## How tall is a merged spacer at its seam, and how wide may the gap be?

I am working out a spacer pattern in which the gaps between mandrels are not all equal. The EUV resist mandrels are $H$ = 30 nm high, the gap I care about is $g$ = 14 nm, and I coat them with $t$ = 8 nm of conformal Al₂O₃. The films from the two sides meet in this gap, so after the etch-back and mandrel removal I should get one wide line instead of two spacers.

If the etch-back removes a thickness $t(1+f)$, with $f$ the fractional overetch, how tall is that line at its lowest point? Treating the film over the gap as flat gives me $H-ft$, but taking the outer edge of an ordinary spacer gives me $H-t(1+f)$. Which is right? And if the line has to have a certain height to serve as a hard mask, how wide can I make the gap?

---

## Answer

Your two expressions are the limits for a very narrow gap and for a gap that barely closes. Between them, for $0<g<2t$, the lowest point lies on the seam where the two films met, at the height

$$h_s=H-t(1+f)+\sqrt{t^2-\frac{g^2}{4}} .$$

The square root comes from the rounding of the film around the upper corners of the mandrels. Below I derive the deposited profile, pass it through the etch, and solve the result for the gap.

### Premises and conventions

1. **Geometry.** Two long parallel mandrels of height $H$ stand on a flat substrate. They have vertical walls, flat tops and sharp corners, and their facing walls are a distance $g$ apart. In the cross-section, $z$ is the height above the substrate and $x$ is the horizontal position measured from the middle of the gap, so the walls are at $x=\pm g/2$.

2. **Conformal deposition.** The film fills every point outside the original solid whose distance from that solid is at most $t$. The mandrels keep their shape during deposition. Where two growth fronts meet they form solid film, which etches like the rest.

3. **Vertical etch.** The etch acts from straight above and removes film at a fixed volume rate $R$ per unit of horizontal area, whatever the slope of the surface. It does not attack the substrate or the mandrels. It runs for $1+f$ times the time needed to clear a flat film, with $f\ge 0$.

4. **Mandrel removal.** The mandrels are then removed without loss or displacement of the film.

5. **Tall mandrels.** The dimensions satisfy $H>t(1+f)$, which implies $H>t$.

6. **Hard-mask criterion.** A vertical column of film is adequate if its final height is at least a required height $h_r>0$. A merged line is usable if every column across its width is adequate.

All results below hold under these six premises.

### Step 1: the surface of the deposited film

Take a point $(x,z)$ in or above the gap, and let

$$u=\frac g2-|x|,\qquad 0\le u\le \frac g2 ,$$

be its horizontal distance from the nearer wall. The other wall is at the horizontal distance $g-u\ge u$. Since the mandrels are equally high, the farther one cannot be the closer of the two at any height, and we may leave it out of the distance calculation.

For $z\le H$ the closest point of the nearer mandrel lies on its wall, at the same height. For $z>H$ the closest point is its upper corner. The distance to the mandrel is therefore

$$d_m=\begin{cases}u, & 0\le z\le H,\\[2pt] \sqrt{u^2+(z-H)^2}, & z>H.\end{cases}$$

The distance to the substrate is $z$. By premise 2 the point belongs to the film if $d_m\le t$ or $z\le t$. There are two cases.

- If $u\le t$, the condition $d_m\le t$ holds for all $z\le H$, and above the mandrel it holds as long as $(z-H)^2\le t^2-u^2$. The points with $z\le t$ are already included, because $H>t$.
- If $u>t$, then $d_m>t$ at every height, and what remains is the layer $z\le t$ on the floor.

The top of the film is thus

$$z_0(u)=\begin{cases}H+\sqrt{t^2-u^2}, & u\le t,\\[2pt] t, & u>t.\end{cases}\tag{1}$$

The upper branch is a circular arc of radius $t$ centred on the mandrel corner. At $u=0$ it joins the flat film on the mandrel top, at the height $H+t$. In both cases the column is filled without a break from the substrate up to $z_0$, so the film has neither a void nor an overhang.

Let $\theta$ be the angle between the surface and the horizontal. On the arc,

$$\tan\theta=\left|\frac{\partial z_0}{\partial u}\right|=\frac{u}{\sqrt{t^2-u^2}},\qquad \cos\theta=\frac{\sqrt{t^2-u^2}}{t},\qquad \sin\theta=\frac ut .\tag{2}$$

Differentiating (1) with respect to the thickness gives $\partial z_0/\partial t=1/\cos\theta$. A vertical displacement projects onto the surface normal with the factor $\cos\theta$, so an added thickness $dt$ moves the arc by $dt$ along its normal. The distance rule of premise 2 therefore agrees with growth at equal speed along every normal.

### Step 2: when the films merge

The largest value of $u$ in the gap is $g/2$. If $g>2t$, there is a central strip of width $g-2t$ in which $u>t$ and the film is just the floor layer. If $g<2t$, every column has $u<t$, and the whole gap lies under the two arcs. The merging condition is

$$g<2t ,\tag{3}$$

with $g=2t$ as the boundary at which the two sidewall films touch.

When (3) holds, $z_0$ falls steadily from either wall towards the middle, because $\sqrt{t^2-u^2}$ decreases with $u$. The lowest point is where the arcs cross, at $x=0$ or $u=g/2$. Its height is $H+s$, where

$$s=\sqrt{t^2-\frac{g^2}{4}} .\tag{4}$$

This is Pythagoras' theorem for a right triangle whose hypotenuse $t$ runs from a mandrel corner to the crossing point and whose horizontal side is $g/2$. The surface has a V-shaped cusp there. By (2), each flank of the cusp is inclined at an angle $\theta_s$ with $\sin\theta_s=g/2t$.

### Step 3: the etch translates the profile

Consider a surface element of area $dA$ inclined at $\theta$. Its horizontal projection is $\cos\theta\,dA$, so by premise 3 it loses the volume $R\cos\theta\,dA\,d\tau$ in a time $d\tau$. It therefore recedes along its normal at the speed $R\cos\theta$.

A normal displacement $dn$ lowers the surface at fixed $x$ by $dn/\cos\theta$. The two cosines cancel, and wherever film remains

$$\frac{\partial z}{\partial\tau}=-R .\tag{5}$$

The slope does not appear in (5). Every column loses the same height, so the arcs move straight down without changing shape, and the cusp where they cross moves down with them.

A flat film clears in the time $t/R$. The full etch lasts $(1+f)\,t/R$ and removes up to $t(1+f)$ from each column. The columns on the mandrel tops and on any open floor hold a thickness $t$ of film, so they are cleared. The columns under the arcs are at least $H$ tall, so by premise 5 they survive. Subtracting the etch depth from (1) gives the final height, which mandrel removal leaves unchanged:

$$h(u)=\begin{cases}H-t(1+f)+\sqrt{t^2-u^2}, & u\le t,\\[2pt] 0, & u>t.\end{cases}\tag{6}$$

### Step 4: the seam height

For $g<2t$, the film left behind is a single line of width $g$ that fills the former gap. Its lowest column is at $u=g/2$, and (6) gives

$$\boxed{\,h_s=H-t(1+f)+\sqrt{t^2-\frac{g^2}{4}}\,}\qquad (0<g<2t).\tag{7}$$

Your two candidates are the ends of the arc in (6). At the former mandrel wall, $u=0$, the height is

$$h_w=H-ft ,$$

and at the outer edge of an unmerged spacer, $u=t$, it is

$$h_e=H-t(1+f).$$

Since $0<s<t$, the seam height $h_s=h_e+s$ lies between the two:

$$h_e<h_s<h_w .$$

The merged line thus has two peaks of height $h_w$ at its edges and a notch between them, of depth

$$h_w-h_s=t-\sqrt{t^2-\frac{g^2}{4}} .\tag{8}$$

This depth depends on neither $H$ nor $f$. For $g\ll t$, expanding the root gives $g^2/8t$ to leading order, so the notch vanishes and $h_s\to h_w$ as the gap shrinks. As $g$ approaches $2t$ from below, $h_s\to h_e$. Once $g$ exceeds $2t$, the central column is floor film and is etched away, so the height at mid-gap jumps from $h_e$ to zero.

### Step 5: the widest usable gap

Because the seam is the lowest column, premise 6 reduces to $h_s\ge h_r$. Define

$$\delta=h_r-h_e=h_r-H+t(1+f),$$

the amount by which the required height exceeds the outer edge of an unmerged spacer. The criterion becomes

$$\sqrt{t^2-\frac{g^2}{4}}\ \ge\ \delta .\tag{9}$$

The left side lies strictly between $0$ and $t$, which leaves three cases.

- **$\delta\le0$, or $h_r\le h_e$.** Inequality (9) holds for every merged gap. The limit is the merging condition $g<2t$ itself.
- **$\delta\ge t$, or $h_r\ge h_w$.** No gap satisfies (9).
- **$0<\delta<t$, or $h_e<h_r<h_w$.** Both sides of (9) are positive, so squaring preserves the inequality and gives $g^2/4\le t^2-\delta^2$.

In the third case the widest usable gap is

$$\boxed{\,g_{\max}=2\sqrt{t^2-\bigl[h_r-H+t(1+f)\bigr]^2}\,}\tag{10}$$

and it is smaller than $2t$. In this case a gap can close during deposition and still fail to give a usable line.

### Step 6: a pattern with mixed gaps

Stay with $0<\delta<t$. By (6), a column is adequate when $\sqrt{t^2-u^2}\ge\delta$, that is, when $u\le w$ with

$$w=\sqrt{t^2-\delta^2}=\frac{g_{\max}}{2}.$$

Each mandrel wall thus supplies an adequate band of width up to $w$, and (10) says that the two bands must cover the gap between them. The gaps of a mixed pattern fall into three classes.

- For $g\le g_{\max}$, there is one line of width $g$, adequate throughout.
- For $g_{\max}<g<2t$, there is one line of width $g$, with a central strip of width $g-g_{\max}$ that is lower than $h_r$.
- For $g>2t$, there are two spacers of width $t$, separated by an opening of width $g-2t$. Each is adequate over the width $w$.

In the last two classes the region lower than $h_r$ has the same width formula, $g-2w=g-g_{\max}$. Suppose a later vertical etch, obeying (5), consumes a height $h_r$ of the mask. It then leaves two separate mask lines of width $w$ in either class, and a merged line of the middle class splits along its seam.

### Step 7: margins in gap, overetch and thickness

Differentiating (7), with the other three of $H$, $g$, $t$ and $f$ held fixed in each case, gives

$$\frac{\partial h_s}{\partial H}=1,\qquad \frac{\partial h_s}{\partial f}=-t,\qquad \frac{\partial h_s}{\partial g}=-\frac{g}{4s},\qquad \frac{\partial h_s}{\partial t}=\frac ts-(1+f).\tag{11}$$

The last two derivatives diverge as $g\to2t$, where $s\to0$. Holding $f$ fixed in the last one means that the etch depth is scaled with the film thickness.

Write $\Delta=H-h_r$ for the height that may be lost. Solving $h_s\ge h_r$ for the overetch gives

$$f\le f_{\max}=\frac{\Delta+s}{t}-1 .\tag{12}$$

A thicker film raises the cusp but also lengthens the etch. Since $\partial^2h_s/\partial t^2=-g^2/4s^3<0$, a stationary point in $t$ is a maximum. For $f>0$, the last derivative in (11) vanishes at $s=t/(1+f)$. Inserting this in (4), and abbreviating $k=(1+f)^2-1=f(2+f)$, gives

$$t_*=\frac{(1+f)\,g}{2\sqrt k},\qquad h_s(t_*)=H-\frac g2\sqrt k ,\tag{13}$$

provided that $t_*$ satisfies premise 5.

Now suppose that $g\sqrt k/2\le\Delta<(1+f)g/2$. The right inequality says that a barely merged film, $t\to g/2$, leaves the seam too low. The left one says that the thickness $t_*$ leaves it high enough. The thinnest usable film lies between these two thicknesses and satisfies $s=t(1+f)-\Delta$. Squaring gives

$$k\,t^2-2(1+f)\Delta\,t+\Delta^2+\frac{g^2}{4}=0 .$$

Squaring adds no false root with $t\ge g/2$, because $t(1+f)-\Delta$ is positive there. The smaller root is the one sought:

$$t_{\min}=\frac{(1+f)\Delta-\sqrt{\Delta^2-kg^2/4}}{k}.\tag{14}$$

### Numbers for your pattern

Take $H$ = 30 nm, $g$ = 14 nm and $t$ = 8 nm, with an assumed overetch $f$ = 0.2 and an assumed required height $h_r$ = 24 nm. No material constant of the resist or of Al₂O₃ enters, and the results are those of the model with these two assumed values.

The gap is below $2t$ = 16 nm, so the films merge. The etch depth is 9.6 nm, less than $H$, so premise 5 holds. By (4), the cusp lies $s$ = 3.87 nm above the mandrel tops before the etch, and its flanks are inclined at 61°. Equation (7) then gives

**$h_s$ = 24.27 nm.**

Your two estimates are $h_w$ = 28.4 nm and $h_e$ = 20.4 nm, and the notch (8) is 4.13 nm deep. The required height lies between the two estimates, with $\delta$ = 3.6 nm, so (10) applies:

**$g_{\max}$ = 14.29 nm.**

Your gap is usable, with 0.29 nm to spare in width and 0.27 nm in height. Other gaps in the same pattern behave as follows.

| Gap (nm) | Height at mid-gap (nm) | Width lower than $h_r$ (nm) | Outcome |
|---|---|---|---|
| 8 | 27.33 | 0 | usable merged line |
| 12 | 25.69 | 0 | usable merged line |
| 14 | 24.27 | 0 | usable merged line |
| 15 | 23.18 | 0.71 | merged, seam too low |
| 20 | 0 | 5.71 | two separate spacers |

The estimate $h_e$ would have rejected the three usable lines, and the estimate $h_w$ would have accepted the line with the low seam.

The plot below shows the seam height (7) against the gap for $H$ = 30 nm, $t$ = 8 nm and $f$ = 0.2, with the four merged gaps of the table marked as points. The curve starts flat at $h_w$ = 28.4 nm and falls ever more steeply to $h_e$ = 20.4 nm as $g$ approaches $2t$, so your two estimates are its two ends. It crosses the required height $h_r$ = 24 nm at $g_{\max}$ = 14.29 nm, just beyond your gap.

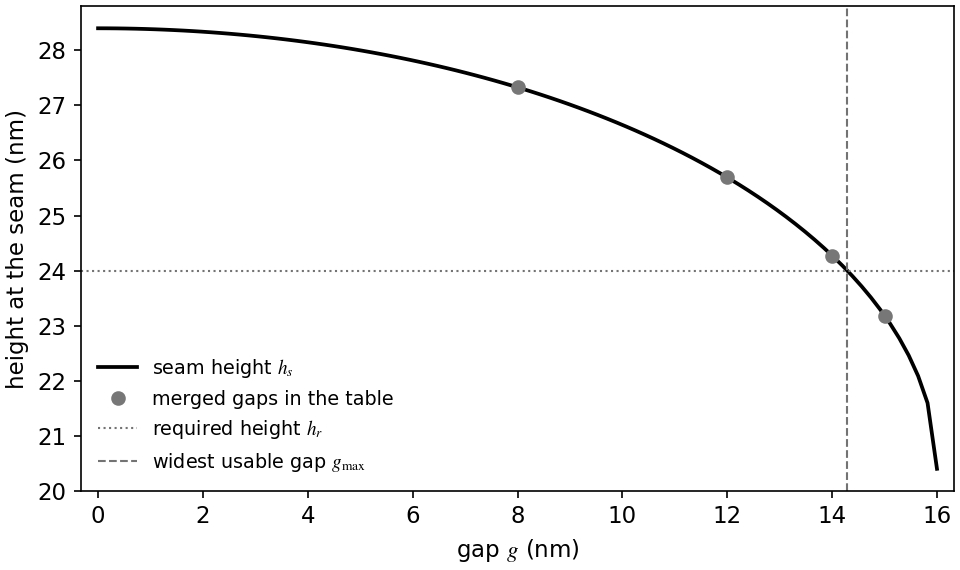

At your gap, (11) says that the seam drops by 0.90 nm per nanometre of extra gap and rises by 0.87 nm per nanometre of extra film. Changing one quantity at a time, the line stays usable up to an overetch of $f_{\max}$ = 0.234 by (12), or down to a film thickness of $t_{\min}$ = 7.73 nm by (14). By (13), the tallest seam attainable with this gap, mandrel height and overetch is 25.36 nm, reached with a film of $t_*$ = 12.7 nm.